\section{Premises and conventions}

A stiff bond can be represented in a simulation by a strong spring or by a constraint that fixes its length. The two models differ by a potential that acts on the remaining, slow coordinates. We derive this potential for thermal equilibrium, take its classical and zero-point limits, and then derive its counterpart for a single classical trajectory.

The system has $n$ Cartesian coordinates $x_\alpha$ and a diagonal mass matrix $M$ with entries $M_\alpha$. In the mass-weighted coordinates $y=M^{1/2}x$ the kinetic energy is $|\dot y|^2/2$. The stiff bonds are described by $m$ functions $\sigma_a$, each a bond length minus its rest value, which we collect in a column $\sigma$. The potential energy is
\begin{equation}
V=U+\tfrac12\,\sigma^{T}K\sigma ,\qquad K=\hat K/\epsilon^{2}.
\label{eq:V}
\end{equation}
Here $U$ contains the soft interactions, $K$ is the $m\times m$ matrix of force constants, and the dimensionless parameter $\epsilon$ controls the stiffness. The condition $\sigma=0$ defines the constraint surface $\Sigma$. It has $f=n-m$ dimensions and carries the slow coordinates $q^1,\dots,q^f$. We write $\beta=1/k_BT$ and $\partial_i=\partial/\partial q^i$, and repeated indices $i,j$ are summed. The premises are the following.

\begin{enumerate}
\item $U$, $\sigma$ and $\hat K$ are smooth functions of the configuration and do not depend on $\epsilon$. The matrix $\hat K$ is symmetric and positive definite, and the gradients of the $\sigma_a$ are linearly independent on $\Sigma$.
\item The stiff limit $\epsilon\to0$ is taken at bounded energy, or at fixed temperature, and results are kept to leading order in $\epsilon$.
\item The slow coordinates stay in a closed, bounded region in which the $m$ frequencies $\omega_k(q)$ of the bond vibrations are distinct.
\item In thermal equilibrium the slow variables are classical, and the bond vibrations are quantised at fixed $q$. The ratios $\hbar\omega_k/k_BT$ are held fixed as $\epsilon\to0$, which amounts to scaling $\hbar$ with $\epsilon$.
\item For a single trajectory all variables are classical, there is no thermostat, and the time interval does not grow as $\epsilon\to0$. Each vibration has a nonzero energy of order one, and $\omega_k\neq\omega_l+\omega_r$ throughout the region for all mode indices $k,l,r$, including $l=r$.
\end{enumerate}

The thermal results use premises 1 to 4. The trajectory result uses premises 1 to 3 and 5.

\section{The rigid model}

In the rigid model the system is confined to $\Sigma$, so that $y=y_0(q)$. Its kinetic energy is $g_{ij}\dot q^i\dot q^j/2$, with the mass metric $g_{ij}=\partial_iy_0\cdot\partial_jy_0$. With $g^{ij}$ the inverse metric and $p_i$ the momenta, the Hamiltonian is
\begin{equation}
H_{\rm rig}(q,p)=\tfrac12\,g^{ij}p_ip_j+U(q).
\label{eq:Hrig}
\end{equation}
The Gaussian integral over the momenta gives $(2\pi/\beta)^{f/2}\sqrt{\det g}$. The partition function, with the phase-space measure $d^fq\,d^fp/(2\pi\hbar)^f$, is therefore
\begin{equation}
Q_{\rm rig}=(2\pi\beta\hbar^2)^{-f/2}\int d^fq\,\sqrt{\det g}\;e^{-\beta U(q)} .
\label{eq:Qrig}
\end{equation}
Every correction below is defined as a potential to be \emph{added} to $H_{\rm rig}$ so that the rigid model reproduces the stiff one. This convention fixes all signs.

\section{Frequencies of the stiff bonds}

Let $A=\partial\sigma/\partial y$ be the $m\times n$ matrix of constraint gradients on $\Sigma$, and define
\begin{equation}
Z=AA^{T},\qquad
Z_{ab}=\sum_{\alpha}\frac{1}{M_\alpha}\,
\frac{\partial\sigma_a}{\partial x_\alpha}\frac{\partial\sigma_b}{\partial x_\alpha}.
\label{eq:Z}
\end{equation}
$Z$ is the inverse mass matrix of the bond stretches. It is positive definite because the gradients are independent.

On $\Sigma$ the Hessian of the stiff term in Eq.~\eqref{eq:V} is $A^TKA$, since every other term of the second derivative contains a factor $\sigma$. This matrix annihilates the vectors tangent to $\Sigma$ and is positive definite on the $m$-dimensional normal space. Its eigenvectors $e_k(q)$ in that space are the fast modes, and its eigenvalues there are the squared frequencies $\omega_k^2(q)$. We choose the $e_k$ orthonormal, and by premise 3 they vary smoothly with $q$.

To express the frequencies through $Z$ and $K$, collect the $e_k$ as the columns of a matrix $E$ and form the square matrix $B=AE$. The product $EE^T$ projects onto the normal space, which contains the rows of $A$. Hence
\begin{equation}
BB^{T}=Z,\qquad B^{T}KB={\rm diag}(\omega_1^2,\dots,\omega_m^2).
\label{eq:B}
\end{equation}
It follows that $ZK=B\,(B^TKB)\,B^{-1}$, so the $\omega_k^2$ are the eigenvalues of $ZK$. Their product and sum are
\begin{equation}
\prod_{k}\omega_k^2=\det Z\,\det K,\qquad
\sum_k\omega_k^2={\rm tr}\,(ZK).
\label{eq:det}
\end{equation}
Each frequency is of order $1/\epsilon$. It can depend on $q$ through the force constants in $K$ and also through the geometry in $Z$, so constant force constants do not imply constant frequencies.

\section{Separating slow and fast motion}

Near $\Sigma$ we use the coordinates $q$ and the mode amplitudes $\xi_k$,
\begin{equation}
y=y_0(q)+\sum_k\xi_k\,e_k(q).
\label{eq:coords}
\end{equation}
The mode vectors turn as $q$ changes, at rates $\Gamma_{ilk}=e_l\cdot\partial_ie_k$. Differentiating $e_l\cdot e_k=\delta_{lk}$ shows that $\Gamma_{ilk}=-\Gamma_{ikl}$, so the terms with $l=k$ vanish. Splitting $\dot y$ into its tangential and normal parts gives
\begin{equation}
\tfrac12|\dot y|^2=\tfrac12\,\tilde g_{ij}\dot q^i\dot q^j
+\tfrac12\sum_l\Bigl(\dot\xi_l+\sum_k\Gamma_{ilk}\,\xi_k\,\dot q^i\Bigr)^2 ,
\label{eq:kin}
\end{equation}
where $\tilde g_{ij}=g_{ij}+O(\xi)$ is the scalar product of the tangential parts of $\partial_iy$ and $\partial_jy$. The bracket is the momentum $\eta_l$ conjugate to $\xi_l$. The slow momentum is $p_i=\tilde g_{ij}\dot q^j+a_i$, with $a_i=\sum_{l,k}\Gamma_{ilk}\eta_l\xi_k$. The Legendre transformation then yields
\begin{equation}
H=\tfrac12\,\tilde g^{ij}(p_i-a_i)(p_j-a_j)+\tfrac12\sum_k\eta_k^2+V .
\label{eq:Hfull}
\end{equation}

Bounded energy requires $\eta_k=O(1)$ and $\omega_k\xi_k=O(1)$, so that $\xi_k=O(\epsilon)$. By premise 4 the quantum $\hbar\omega_k$ is of order one, and the same estimates apply to zero-point motion. Expanding Eq.~\eqref{eq:Hfull} in $\epsilon$ gives
\begin{equation}
H=H_{\rm rig}(q,p)+\tfrac12\sum_k\bigl[\eta_k^2+\omega_k^2(q)\,\xi_k^2\bigr]+H_1+O(\epsilon^2).
\label{eq:Hsplit}
\end{equation}
The remainder $H_1$ is of order $\epsilon$ and has three kinds of terms. Terms linear in $\xi$ come from $\tilde g$ and $U$. Products $\eta_l\xi_k$ with $l\neq k$ come from $a_i$. Terms cubic in $\xi$ come from the stiff potential and carry a factor $1/\epsilon^2$. To leading order the stiff system is thus the rigid system plus $m$ harmonic oscillators whose frequencies depend on $q$.

\section{Integrating out the fast modes}

In the Boltzmann factor, $H_1$ contributes a factor $1+O(\epsilon)$ and drops out in the stiff limit. At fixed $q$, oscillator $k$ has the levels $\hbar\omega_k(\nu+\tfrac12)$ with $\nu=0,1,2,\dots$ With the abbreviation $u_k=\beta\hbar\omega_k(q)$, its partition function is a geometric series,
\begin{equation}
\sum_{\nu=0}^{\infty}e^{-u_k(\nu+1/2)}
=\frac{e^{-u_k/2}}{1-e^{-u_k}}=\frac{1}{2\sinh(u_k/2)} .
\label{eq:osc}
\end{equation}
The oscillators are independent at fixed $q$, so their partition functions multiply. The integral over the slow momenta is the same as in Eq.~\eqref{eq:Qrig}, and we obtain
\begin{equation}
Q=(2\pi\beta\hbar^2)^{-f/2}\int d^fq\,\sqrt{\det g}\;e^{-\beta[U(q)+F(q)]},
\label{eq:Q}
\end{equation}
with the vibrational free energy
\begin{equation}
F(q)=k_BT\sum_{k=1}^{m}\ln\Bigl[2\sinh\frac{\hbar\omega_k(q)}{2k_BT}\Bigr].
\label{eq:F}
\end{equation}
A rigid model with the potential $U+F$ therefore has the equilibrium distribution of $q$ of the stiff model. Equivalently, dividing the weights in Eqs.~\eqref{eq:Q} and \eqref{eq:Qrig} shows that the average of any function $X(q)$ follows from a rigid run with the potential $U$ by reweighting:
\begin{equation}
\langle X\rangle=\frac{\langle X\,e^{-\beta F}\rangle_{\rm rig}}{\langle e^{-\beta F}\rangle_{\rm rig}} .
\label{eq:reweight}
\end{equation}
A part of $F$ that does not depend on $q$ cancels from this ratio.

\subsection{The classical limit}

For $u_k\to0$ we have $2\sinh(u_k/2)\to u_k$, and $F$ approaches $F_{\rm cl}=k_BT\sum_k\ln u_k$. The product rule in Eq.~\eqref{eq:det} turns the sum into two determinants:
\begin{equation}
F_{\rm cl}(q)=\frac{k_BT}{2}\ln\det Z+\frac{k_BT}{2}\ln\det K+m\,k_BT\ln(\beta\hbar).
\label{eq:Fcl}
\end{equation}
The three logarithms combine into the logarithm of a pure number. Taken separately they are evaluated in one fixed system of units, whose choice shifts each by a constant. The first term is the Fixman potential, the second matters when the force constants depend on $q$, and the third exerts no force.

The distance from this limit can be bounded. Euler's product for the hyperbolic sine gives
\begin{equation}
\ln\frac{2\sinh(u/2)}{u}=\sum_{s=1}^{\infty}\ln\Bigl(1+\frac{u^2}{4\pi^2s^2}\Bigr).
\end{equation}
Using $0\le\ln(1+z)\le z$ for $z\ge0$, the sum $\sum_s s^{-2}=\pi^2/6$ and Eq.~\eqref{eq:det}, we find
\begin{equation}
0\le F-F_{\rm cl}\le\frac{\beta\hbar^2}{24}\,{\rm tr}\,(ZK).
\label{eq:bound}
\end{equation}
Since $\ln(1+z)=z+O(z^2)$, the upper bound is also the leading quantum correction at small $u_k$.

Equation~\eqref{eq:Fcl} can be checked directly from the classical partition function, $(2\pi\beta\hbar^2)^{-n/2}\int d^ny\,e^{-\beta V}$. To leading order $\sigma=B\xi$, and Eq.~\eqref{eq:B} gives $|\det B|=\sqrt{\det Z}$. The volume element is therefore
\begin{equation}
d^ny=\sqrt{\det g}\;d^fq\,d^m\xi=\sqrt{\frac{\det g}{\det Z}}\;d^fq\,d^m\sigma .
\label{eq:vol}
\end{equation}
The Gaussian integral over $\sigma$ equals $(2\pi/\beta)^{m/2}/\sqrt{\det K}$. The integrand of Eq.~\eqref{eq:Qrig} is thus multiplied by $(\beta\hbar)^{-m}/\sqrt{\det Z\det K}$, which is $e^{-\beta F_{\rm cl}}$.

Two consequences follow. The classical weight $e^{-\beta V}d^nx$ contains no masses, so the Fixman potential removes the mass dependence that $\sqrt{\det g}$ gives to the rigid distribution. Also, multiplying $K$ by a constant shifts $F_{\rm cl}$ by a constant. Making the springs stiffer therefore does not bring the classical stiff distribution closer to the rigid one.

\subsection{The zero-point limit}

The middle form of Eq.~\eqref{eq:osc} lets us write Eq.~\eqref{eq:F} as
\begin{equation}
F=F_0+k_BT\sum_k\ln\bigl(1-e^{-u_k}\bigr),\qquad
F_0(q)=\tfrac12\sum_k\hbar\omega_k(q).
\label{eq:F0}
\end{equation}
The thermal term is negative and vanishes as $-k_BT\sum_ke^{-u_k}$ when all $u_k$ become large. In this limit, with the slow variables still classical by premise 4, the correction is the zero-point energy $F_0$. It does not depend on temperature, and multiplying $K$ by a constant $\lambda$ multiplies it by $\sqrt\lambda$. The classical limit is governed by the product of the frequencies, the zero-point limit by their sum.

\section{A single trajectory}

Without a heat bath the energy of a fast mode is set by the initial conditions and by the slow motion. To follow it we introduce actions $J_k$ and phases $\phi_k$,
\begin{equation}
\xi_k=\sqrt{2J_k/\omega_k}\,\sin\phi_k,\qquad
\eta_k=\sqrt{2J_k\omega_k}\,\cos\phi_k .
\label{eq:aa}
\end{equation}
The energy of mode $k$ becomes $J_k\omega_k$, so $J_k$ is of order $\epsilon$. Because $\omega_k$ depends on $q$, differentiating Eq.~\eqref{eq:aa} gives
\begin{equation}
\eta_k\,d\xi_k=J_k\,d\phi_k+d\bigl(J_k\sin\phi_k\cos\phi_k\bigr)
-\tfrac12J_k\sin2\phi_k\;d\ln\omega_k .
\end{equation}
The transformation is canonical if the last term is absorbed into new slow momenta,
\begin{equation}
P_i=p_i-\tfrac12\sum_kJ_k\sin2\phi_k\;\partial_i\ln\omega_k ,
\end{equation}
which differ from the old ones by $O(\epsilon)$. Equation~\eqref{eq:Hsplit} now reads
\begin{equation}
H=H_{\rm rig}(q,P)+\sum_kJ_k\,\omega_k(q)+H_1'+O(\epsilon^2),
\label{eq:HJ}
\end{equation}
where $H_1'$ consists of $H_1$ and the terms in $\sin2\phi_k$ produced by the momentum shift.

The rate $\dot J_k=-\partial H/\partial\phi_k$ is of order $\epsilon$, the same order as $J_k$ itself, so we must show that it does not accumulate. Inserting Eq.~\eqref{eq:aa} into the terms listed after Eq.~\eqref{eq:Hsplit} makes $H_1'$ a finite sum of terms $C\,e^{\mathrm{i}\psi}$. Each coefficient $C$ is $\epsilon$ times a smooth function of $q$, $P$ and $J/\epsilon$, so both $C$ and $\dot C$ are of order $\epsilon$. Up to an overall sign, the phases $\psi$ are
\begin{equation}
\phi_k,\qquad 2\phi_k,\qquad \phi_k\pm\phi_l\;\;(k\neq l),\qquad \phi_l+\phi_r\pm\phi_k .
\end{equation}
Hamilton's equations give $\dot\phi_k=\omega_k+O(1)$. Hence $\dot\psi=\Omega+O(1)$, where $\Omega$ is the same combination of frequencies as $\psi$ is of phases. Premises 3 and 5 exclude $\Omega=0$ in the region, so $1/\Omega=O(\epsilon)$. Integration by parts yields
\begin{equation}
\int_0^tC\,e^{\mathrm{i}\psi}\,dt'
=\Bigl[\frac{C\,e^{\mathrm{i}\psi}}{\mathrm{i}\Omega}\Bigr]_0^t
-\int_0^te^{\mathrm{i}\psi}\,\frac{d}{dt'}\Bigl(\frac{C}{\mathrm{i}\Omega}\Bigr)dt'+O(\epsilon^2),
\end{equation}
and every term on the right is of order $\epsilon^2$. The change of $J_k$ is a sum of such integrals and of a remainder of order $\epsilon^2$. Its relative change is therefore of order $\epsilon$, and the actions are conserved in the stiff limit.

With constant actions, the equations for $q$ and $P$ from Eq.~\eqref{eq:HJ} agree up to $O(\epsilon)$ with those of $H_{\rm rig}+W$, where
\begin{equation}
W(q)=\sum_kJ_k\,\omega_k(q).
\label{eq:W}
\end{equation}
By Gr\"onwall's inequality the solutions also agree up to $O(\epsilon)$ over the fixed time interval. $W$ is the Rubin--Ungar--Takens potential. Each $J_k$ in it is the initial energy of mode $k$ divided by the initial frequency.

\section{One force law for all cases}

Differentiating Eq.~\eqref{eq:F} gives the mean force
\begin{equation}
-\partial_iF=-\sum_k\bar J_k\,\partial_i\omega_k,\qquad
\bar J_k=\frac{\hbar}{2}\coth\frac{u_k}{2}.
\label{eq:force}
\end{equation}
This has the form of the force $-\sum_kJ_k\,\partial_i\omega_k$ derived from $W$, with a thermal action in place of the conserved one. The thermal action tends to $\hbar/2$ in the zero-point limit, so $F_0$ equals $W$ with $J_k=\hbar/2$. It tends to $k_BT/\omega_k(q)$ in the classical limit. Averaging the Boltzmann factor of $W$ over all actions and phases recovers that limit:
\begin{equation}
\prod_k\int_0^{2\pi}\!\!\int_0^\infty\frac{dJ_k\,d\phi_k}{2\pi\hbar}\,e^{-\beta J_k\omega_k}
=\prod_k\frac{1}{\beta\hbar\omega_k}=e^{-\beta F_{\rm cl}} .
\end{equation}

A single trajectory keeps its actions, whereas the classical thermal action changes with $q$. Let a trajectory start at $q_1$ with the energy $k_BT$ in each mode, so that $J_k=k_BT/\omega_k(q_1)$. With $\rho_k=\omega_k(q)/\omega_k(q_1)$, the changes between $q_1$ and $q$ are
\begin{equation}
\Delta W=k_BT\sum_k(\rho_k-1),\qquad
\Delta F_{\rm cl}=k_BT\sum_k\ln\rho_k .
\label{eq:compare}
\end{equation}
The two forces agree at $q_1$. Because $\rho-1\ge\ln\rho$, the potentials obey $\Delta W\ge\Delta F_{\rm cl}$ at every other point.

\section{Illustration: Si--O stretches in a model silica bridge}

As a model of the linking unit of a silica gate oxide, take a free Si--O--Si bridge with masses $M_{\rm O}=16.00$~amu and $M_{\rm Si}=28.09$~amu. The two Si--O bonds are stiff and have equal rest lengths. The slow coordinates are translation, rotation and the bridge angle $\theta$. The soft potential $U(\theta)$ is common to the rigid and stiff models and does not enter the corrections.

The gradient of a bond length is the unit vector along the bond at the silicon atom and its negative at the oxygen atom. The two bonds share the oxygen atom, and their unit vectors have the scalar product $\cos\theta$. Equation~\eqref{eq:Z} gives
\begin{equation}
Z=\begin{pmatrix}1/\mu&\cos\theta/M_{\rm O}\\ \cos\theta/M_{\rm O}&1/\mu\end{pmatrix},
\qquad \frac1\mu=\frac1{M_{\rm O}}+\frac1{M_{\rm Si}} .
\end{equation}
We open the bridge from $\theta_1=120^\circ$ to $\theta_2=150^\circ$. For $K$ we assume the unit matrix times
\begin{equation}
\kappa(\theta)=\kappa_0\bigl[1+\gamma(\cos\theta_1-\cos\theta)\bigr],
\end{equation}
with the assumed parameters $\kappa_0=500$~N/m and $\gamma=0.25$. All numbers below are results of this model. The eigenvalues of $ZK$ belong to the symmetric (s) and antisymmetric (a) stretch,
\begin{equation}
\omega_{\rm s}^2=\kappa\Bigl(\frac1\mu+\frac{\cos\theta}{M_{\rm O}}\Bigr),\qquad
\omega_{\rm a}^2=\kappa\Bigl(\frac1\mu-\frac{\cos\theta}{M_{\rm O}}\Bigr),
\end{equation}
and the determinants are $\det Z=1/\mu^2-\cos^2\theta/M_{\rm O}^2$ and $\det K=\kappa^2$.

The ratio $\omega_{\rm a}/\omega_{\rm s}$ rises monotonically with $\theta$. It equals 1 at a right angle and reaches 2 where $\cos\theta=-3M_{\rm O}/(5\mu)$, at $\theta=160.3^\circ$. Our interval lies between these two resonances, so the frequency conditions of premises 3 and 5 hold.

In wavenumbers $\omega/2\pi c$, with $c$ the speed of light, opening the bridge raises the antisymmetric stretch from 1048 to 1187~cm$^{-1}$. It lowers the symmetric stretch from 753 to 638~cm$^{-1}$. The sum of the frequencies increases while their product decreases. The table lists the resulting changes, with $\Delta$ the value at $\theta_2$ minus the value at $\theta_1$. By Eq.~\eqref{eq:reweight}, $e^{-\beta\Delta F}$ is the factor that corrects the rigid model's ratio of probability densities at $\theta_2$ and $\theta_1$.

\begin{center}
\begin{tabular}{lrr}
\hline
Quantity & $T=300$~K & $T=2000$~K\\
\hline
$\tfrac12k_BT\,\Delta\ln\det Z$ (meV) & $-3.31$ & $-22.06$\\
$\tfrac12k_BT\,\Delta\ln\det K$ (meV) & $2.26$ & $15.09$\\
Classical, $\Delta F_{\rm cl}$ (meV) & $-1.05$ & $-6.97$\\
Zero-point, $\Delta F_0$ (meV) & $1.53$ & $1.53$\\
Quantum thermal, $\Delta F$ (meV) & $1.09$ & $-6.42$\\
Trajectory, $\Delta W$ of Eq.~\eqref{eq:compare} (meV) & $-0.50$ & $-3.32$\\
$e^{-\beta\Delta F_{\rm cl}}$ & $1.041$ & $1.041$\\
$e^{-\beta\Delta F}$ & $0.959$ & $1.038$\\
\hline
\end{tabular}
\end{center}

At 300~K both modes have $u_k>3$ at both angles, and $\Delta F$ lies closer to the zero-point value than to the classical one. The classical correction has the wrong sign here: it favours the open bridge, whereas the quantum correction favours the closed one.

At 2000~K both modes have $u_k<1$ at both angles. The quantum correction now favours the open bridge as well, and $\Delta F_{\rm cl}$ differs from $\Delta F$ by less than a tenth of its magnitude. Adding the change of the leading quantum term in Eq.~\eqref{eq:bound} to $\Delta F_{\rm cl}$ gives $-6.41$~meV, within one percent of $\Delta F$. A single classical trajectory that starts at $\theta_1$ with $k_BT$ in each stretch and reaches $\theta_2$ feels a change of $-3.32$~meV instead, because it conserves the two actions while the classical ensemble keeps the mean energy of each stretch at $k_BT$.

At what temperature does the quantum correction begin to favour the open bridge? The plot follows the changes from $\theta_1=120^\circ$ to $\theta_2=150^\circ$ against $T$ at fixed $\kappa_0$ and $\gamma$: $\Delta F$ starts at the zero-point value, changes sign at 504~K and then approaches $\Delta F_{\rm cl}$ from above. The two classical results, $\Delta F_{\rm cl}$ and $\Delta W$, are proportional to $T$ and negative throughout, so neither shows this reversal.

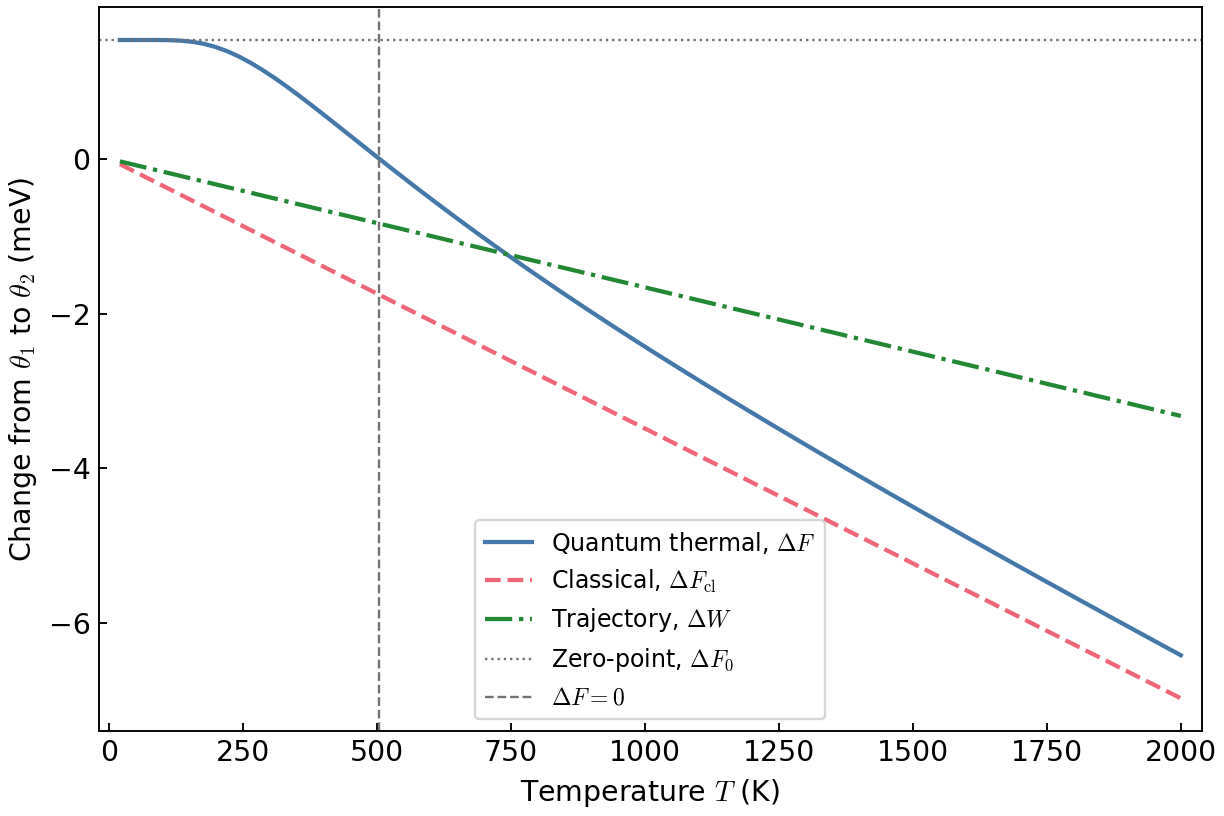

